\section*{Electrostatic width of a metal boundary}

\subsection*{Model and dimensions}

A charge-free, homogeneous, isotropic oxide of permittivity $\varepsilon$ fills $0<y<t$ above an equipotential channel at $y=0$. The gate at $y=t$ has one Fermi level, and its work function is lower by $\Delta\Phi>0$ for $x>0$. The bounded potential change $\psi$ caused by this step obeys
\begin{equation}
\nabla^2\psi=0,\qquad \psi(x,0)=0,\qquad \psi(x,t)=\frac{\Delta\Phi}{q}\,\Theta(x),
\end{equation}
with $q$ the elementary charge and $\Theta$ the unit step.

\emph{Predict: does the width depend on $\varepsilon$ or $\Delta\Phi$?}

On neither: the problem lacks $\varepsilon$, is linear in $\Delta\Phi$ and contains one length. The field change at the channel therefore has magnitude
\begin{equation}
\left.\partial_y\psi\right|_{y=0}=E_0f(u),\qquad E_0=\frac{\Delta\Phi}{qt},\qquad u=\frac{\pi x}{t}.
\end{equation}

\subsection*{Sharp boundary}

The function
\begin{equation}
\psi=\frac{\Delta\Phi}{\pi q}\,\mathrm{Im}\ln\left[1+e^{\pi(x+iy)/t}\right]
\end{equation}
is harmonic, being the imaginary part of an analytic function. The bracket is positive at $y=0$; as $y\to t$ its phase tends to $0$ for $x<0$ and $\pi$ for $x>0$, as required. Differentiating, and locating $f=1/10$ and $9/10$ at $u=\mp\ln9$, gives the profile and its 10--90 percent width:
\begin{equation}
f=\frac{1}{1+e^{-u}},\qquad W_0=\frac{2\ln9}{\pi}\,t\approx 1.40\,t.
\end{equation}
At fixed capacitance per area $\varepsilon/t$, the width is thus proportional to $\varepsilon$.

\emph{Predict: are the tails algebraic or exponential?}

Expanding in $u$ and in $e^{-u}$, respectively,
\begin{equation}
f\simeq\begin{cases}\frac12+\frac{u}{4}-\frac{u^3}{48},&|u|\ll1,\\ 1-e^{-u}+e^{-2u},&u\gg1,\end{cases}
\end{equation}
and $f(-u)=1-f(u)$. Both tails decay exponentially over $t/\pi$. The central tangent meets the plateaus at the crossover $|x|=2t/\pi$.

\subsection*{Graded boundary}

Let the work function change linearly over $|x|<w/2$.

\emph{Predict: is the first correction to the width linear in $w$?}

Superposing shifted steps, with $a=\pi w/(2t)$,
\begin{equation}
f_w=\frac{1}{2a}\int_{-a}^{a}f(u-s)\,ds=\frac{1}{2a}\ln\frac{1+e^{u+a}}{1+e^{u-a}}.
\end{equation}
Solving $f_w=p$ gives $e^u=\sinh(pa)/\sinh[(1-p)a]$, so
\begin{equation}
W=\frac{2t}{\pi}\ln\frac{\sinh(9a/10)}{\sinh(a/10)}.
\end{equation}
Using $\ln\sinh z\simeq\ln z+z^2/6$ for small $z$ and $z-\ln2-e^{-2z}$ for large $z$,
\begin{equation}
W\simeq\begin{cases}W_0+\dfrac{\pi w^2}{15t},&w\ll t,\\[1ex] \dfrac{4w}{5}+\dfrac{2t}{\pi}e^{-\pi w/(10t)},&w\gg 10t/\pi.\end{cases}
\end{equation}
The first correction is quadratic. The leading terms cross at $w_c=5W_0/4$.

\subsection*{Finite stripe}

\emph{Predict: does a sharp-edged stripe of the second metal, of width $L$, deliver the full field?}

Subtracting two steps gives the fraction of $E_0$ under its centre, with $b=\pi L/(4t)$:
\begin{equation}
f(2b)-f(-2b)=\tanh b\simeq\begin{cases}b-b^3/3,&b\ll1,\\ 1-2e^{-2b},&b\gg1.\end{cases}
\end{equation}
The fraction stays below one. The leading terms cross at $L_c=4t/\pi$, and 90 percent requires $L=(2t/\pi)\ln19$.

\subsection*{Numbers}

Model a TiN to TiAl boundary over $t=2$~nm of HfO$_2$ by these premises, with an assumed step $\Delta\Phi=0.5$~eV. The model gives $E_0=0.250$~V/nm, $W_0=2.80$~nm and a decay length of 0.637~nm. The crossovers are $w_c=3.50$~nm and $L_c=2.55$~nm; a stripe reaches 90 percent at $L=3.75$~nm. Assumed gradings of 1~nm and 10~nm give $W=2.90$~nm and 8.30~nm.

\emph{Predict: does halving $t$ halve the width?}

For the sharp boundary it does, giving 1.40~nm. The 10~nm grading lies above $w_c$, and its width falls to 8.03~nm, approaching the limit $4w/5=8$~nm set by the gate.

The width $W$ is plotted against the grading length $w$ for $t=2$~nm and $t=1$~nm, together with the limit $4w/5$, which crosses the thicker oxide's $W_0$ at $w_c=3.50$~nm. Both curves start flat at their sharp-boundary values, a factor of two apart, and approach the same line at large $w$. Thinning the oxide therefore narrows the profile appreciably only while the grading is not much longer than $w_c$.

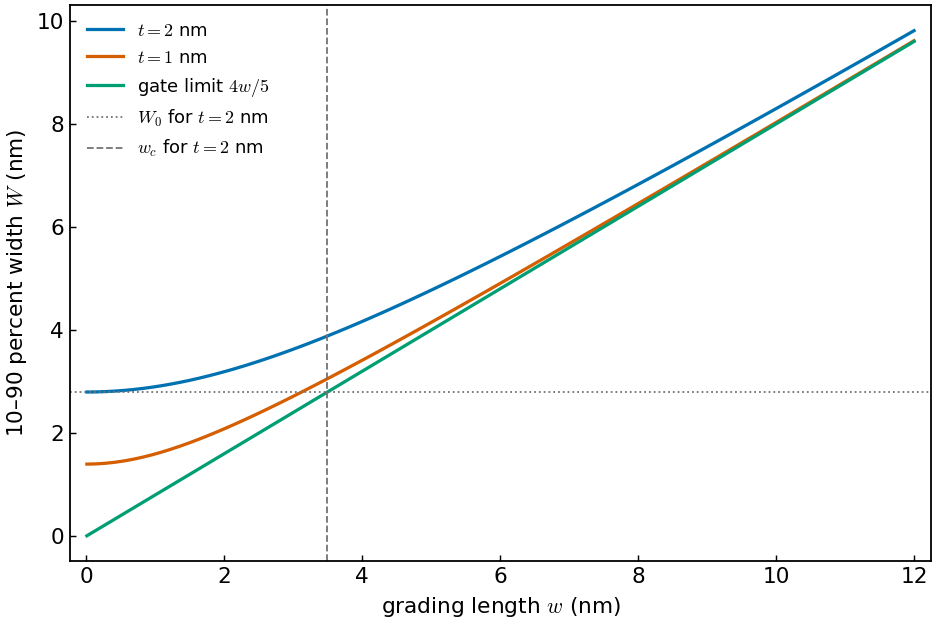

